Clamped sapphire diaphragm gauge: from pressure to capacitance

Result to be derived

A circular diaphragm of radius a and thickness h is clamped at its rim and faces a fixed electrode across a gap d. Under a pressure p that bends it toward the electrode, the capacitance is

C/C₀ = artanh(√b)/√b,  b = w₀/d,  w₀ = p a⁴/(64 D),  0 < b < 1.

Here C₀ = ε₀πa²/d is the capacitance at p = 0, w₀ is the deflection at the centre and D is the bending stiffness of the plate. To first order in b, (C − C₀)/C₀ = b/3.

Premises and sign conventions

The gauge sits on a hot exhaust line that carries chlorine. The process gas presses on one face of the diaphragm. The other face looks into a sealed, evacuated reference space, which holds the fixed electrode. So p is the absolute pressure in the line, and the dielectric in the gap is vacuum, whatever the composition of the exhaust gas.

I count z from the midplane of the plate, positive toward the fixed electrode, and w(r) is the deflection in that direction. A prime means d/dr. I use these premises:

(1) The plate is thin (h much less than a), the slopes are small and w₀ is much less than h. I keep linear bending and drop the stretching of the midplane.
(2) The clamp holds w = 0 and w′ = 0 at r = a and puts no in-plane tension into the plate.
(3) The plate is a single crystal of corundum with its c axis along z.
(4) The diaphragm carries a metal film on its vacuum face, out to r = a. The film adds no stiffness. The fixed electrode covers the same circle.
(5) The gap is much less than a, so I treat each small area as a parallel-plate capacitor with the local gap, and I leave out the fringe field at the rim.
(6) The attraction due to the measuring voltage is left out of the load.

Step 1. The crystal plate bends as an isotropic one

Corundum has the space group R-3c (compiled values, Lallet 2009), hence the point group -3m. With strains e₁, e₂, e₃ along x, y, z and engineering shears e₄ = 2e_yz, e₅ = 2e_xz, e₆ = 2e_xy, Hooke's law for this point group reads

σ₁ = C11 e₁ + C12 e₂ + C13 e₃ + C14 e₄
σ₂ = C12 e₁ + C11 e₂ + C13 e₃ − C14 e₄
σ₃ = C13 (e₁ + e₂) + C33 e₃
σ₄ = C14 (e₁ − e₂) + C44 e₄
σ₅ = C44 e₅ + C14 e₆
σ₆ = C14 e₅ + ½(C11 − C12) e₆.

The value of C14 will be an assumed parameter of the model. In a thin plate I set σ₃ = σ₄ = σ₅ = 0 in this law. The three conditions give

e₃ = −(C13/C33)(e₁ + e₂),  e₄ = −(C14/C44)(e₁ − e₂),  e₅ = −(C14/C44) e₆.

I put these back into the other three lines and find

σ₁ = Q11 e₁ + Q12 e₂,  σ₂ = Q12 e₁ + Q11 e₂,  σ₆ = Q66 e₆,

Q11 = C11 − C13²/C33 − C14²/C44,
Q12 = C12 − C13²/C33 + C14²/C44,
Q66 = ½(C11 − C12) − C14²/C44.

Subtracting the first two shows that Q66 = ½(Q11 − Q12). The in-plane law can therefore be written as one tensor equation,

σ = Q12 (trace e) 1 + (Q11 − Q12) e,

which has the same form in every pair of perpendicular in-plane axes. The plate is elastically isotropic in its plane, and in polar axes

σ_r = Q11 e_r + Q12 e_θ,  σ_θ = Q12 e_r + Q11 e_θ.

C14 enters squared, so its sign, which depends on the choice of axes, does not matter. For a fully isotropic material of Young's modulus E and Poisson ratio ν, plane stress gives Q11 = E/(1 − ν²) and Q12 = νQ11. I keep ν = Q12/Q11 as a shorthand for the crystal too.

Step 2. Bending moments

A stable crystal has a positive definite stiffness, so the bending energy is positive for any curvature. The linear clamped problem then has one solution. Load, clamp and elastic law are unchanged by a rotation about z, so that solution depends on r alone.

In linear thin-plate bending, the radial displacement at height z is −z w′. The strains follow as

e_r = −z w″,  e_θ = −z w′/r.

The moments per unit length are M_r = ∫ σ_r z dz and M_θ = ∫ σ_θ z dz, taken from −h/2 to h/2. Since ∫ z² dz = h³/12,

M_r = −D (w″ + ν w′/r),
M_θ = −D (w′/r + ν w″),
D = Q11 h³/12.

For the isotropic material this is D = E h³/(12(1 − ν²)).

Step 3. Equilibrium

Let V = ∫ σ_rz dz be the transverse shear force per unit length. I cut out the disc inside radius r. The gas pushes it with the force πr²p along +z, and the material outside acts on its rim with the force 2πrV along +z. The sum must vanish:

V = −p r/2.

The radial equilibrium of a volume element is

∂σ_r/∂r + (σ_r − σ_θ)/r + ∂σ_rz/∂z = 0.

I multiply by z and integrate over the thickness. The last term is integrated by parts. Its boundary part vanishes because the faces carry no shear traction, and −V remains. Hence

M_r′ + (M_r − M_θ)/r = V = −p r/2.

With the moments of Step 2, the terms on the left are

M_r′ = −D (w‴ + ν w″/r − ν w′/r²),
(M_r − M_θ)/r = −D (1 − ν)(w″/r − w′/r²).

In the sum the terms with ν cancel:

D (w‴ + w″/r − w′/r²) = p r/2.

The bracket is the derivative of (1/r)(r w′)′, so

D [ (1/r)(r w′)′ ]′ = p r/2.

Poisson's ratio has dropped out of the equation except through D. Both clamp conditions are free of it as well.

Step 4. The deflection

One integration gives, with a constant A,

(1/r)(r w′)′ = p r²/(4D) + A.

I multiply by r and integrate again:

r w′ = p r⁴/(16D) + A r²/2 + B.

The slope is finite at the centre, so B = 0. The clamp condition w′(a) = 0 gives A = −p a²/(8D). Then

w′ = −(p/(16D)) r (a² − r²).

Integrating with w(a) = 0,

w(r) = (p/(64D)) (a² − r²)² = w₀ (1 − r²/a²)²,  w₀ = p a⁴/(64D).

For p > 0 this is positive inside the rim, so the plate does move toward the electrode.

The steepest slope also follows. The function r(a² − r²) is largest at r = a/√3, where

|w′| = 8w₀/(3√3 a).

Step 5. The capacitance

The electrodes are equipotentials, so all rings of the diaphragm are capacitors in parallel. A ring of area 2πr dr has the gap d − w(r), and

C = ∫₀ᵃ ε₀ 2πr dr / (d − w(r)).

I substitute u = 1 − r²/a². Then 2r dr = −a² du, the limits r = 0 and r = a become u = 1 and u = 0, and w = w₀u². The minus sign reverses the limits:

C = ε₀πa² ∫₀¹ du/(d − w₀u²) = C₀ ∫₀¹ du/(1 − b u²).

For 0 < b < 1 the integrand is finite over the whole range. With s = √b u,

∫₀¹ du/(1 − b u²) = (1/√b) ∫₀^√b ds/(1 − s²) = artanh(√b)/√b.

This is the stated result. At b = 1 the centre of the plate would touch the electrode. The corresponding pressure scale is p₁ = 64Dd/a⁴, and b = p/p₁.

If the pressure difference is reversed, the plate bends away from the electrode and b is negative. Writing b = −β, the same integral becomes

C/C₀ = ∫₀¹ du/(1 + βu²) = arctan(√β)/√β.

Step 6. Small pressures and the error of a linear reading

For 0 < b < 1 I expand the integrand as a geometric series and integrate term by term:

C/C₀ = 1 + b/3 + b²/5 + b³/7 + …

Let y = (C − C₀)/C₀. The leading term is y = b/3. The factor 1/3 is the mean of u² over the electrode area, so to first order the capacitance responds to the mean deflection w₀/3. The sensitivity at zero pressure is

dC/dp = C₀/(3p₁) = πε₀a⁶/(192 D d²).

Step 6 replaces the full C/C₀ by the first terms of its series, and the plot compares them as functions of b = p/p₁, with no other parameter to fix. The curves merge at small b. Toward b = 1 the full result climbs ever more steeply and leaves both the linear law and the sum through b²/5 below it.

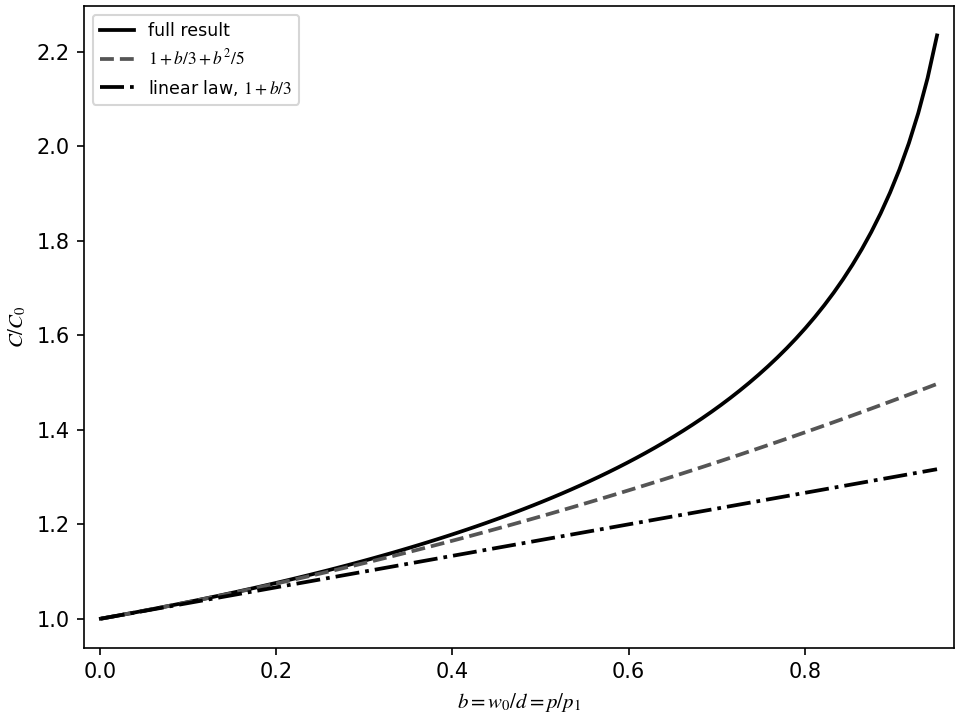

The terms dropped from the linear law are all positive. Their sum exceeds b²/5, its first term. Replacing every denominator by 5 makes the sum larger, so

b²/5 < y − b/3 < b²/(5(1 − b)).

A gauge that converts y to pressure by the linear law reports p_lin = 3y p₁. Dividing the bounds by b/3 gives its relative over-reading:

3b/5 < (p_lin − p)/p < 3b/(5(1 − b)).

To correct the reading to second order, I set b = 3y + k y² in y = b/3 + b²/5. The terms in y² require k/3 + 9/5 = 0, so k = −27/5 and

p₂ = p₁ (3y − 27y²/5).

Numerical illustration: the gauge on the exhaust line

I take a line pressure of 1000 Pa and a c-plane sapphire diaphragm with a = 10 mm, h = 0.2 mm and d = 5000 nm. These are the dimensions at the operating temperature.

The compiled stiffnesses are C11 = 497.4 GPa (Liu 2023), and C33 = 500.9 GPa, C13 = 116 GPa and C44 = 146.8 GPa (Oses 2018). Their temperature is not stated; my model assigns them to the hot plate. For C14 I assume a magnitude of 20 GPa. The numbers below are therefore those of the model gauge.

Plate stiffness:
Q11 = C11 − C13²/C33 − C14²/C44 = 467.8 GPa
D = Q11 h³/12 = 0.312 N m

Deflection:
w₀ = p a⁴/(64D) = 501 nm
b = w₀/d = 0.100

The ratio w₀/h is 0.00251 and the steepest slope is 7.71 × 10⁻⁵. Both are below one hundredth, in keeping with premise (1).

Capacitance:
C₀ = ε₀πa²/d = 556 pF
C = C₀ artanh(√b)/√b = 576 pF
C − C₀ = 19.8 pF
y = 3.56 percent, against b/3 = 3.34 percent

Pressure read back from C:
p₁ = 64Dd/a⁴ = 9980 Pa
linear law: p_lin = 3y p₁ = 1065 Pa
second-order law: p₂ = 996.6 Pa

The linear law over-reads the line pressure by 6.48 percent, between the bounds of 6.01 and 6.68 percent from Step 6. The second-order law comes closer to the applied 1000 Pa. Solving artanh(√b)/√b = C/C₀ for b and setting p = b p₁ returns the applied pressure within this model.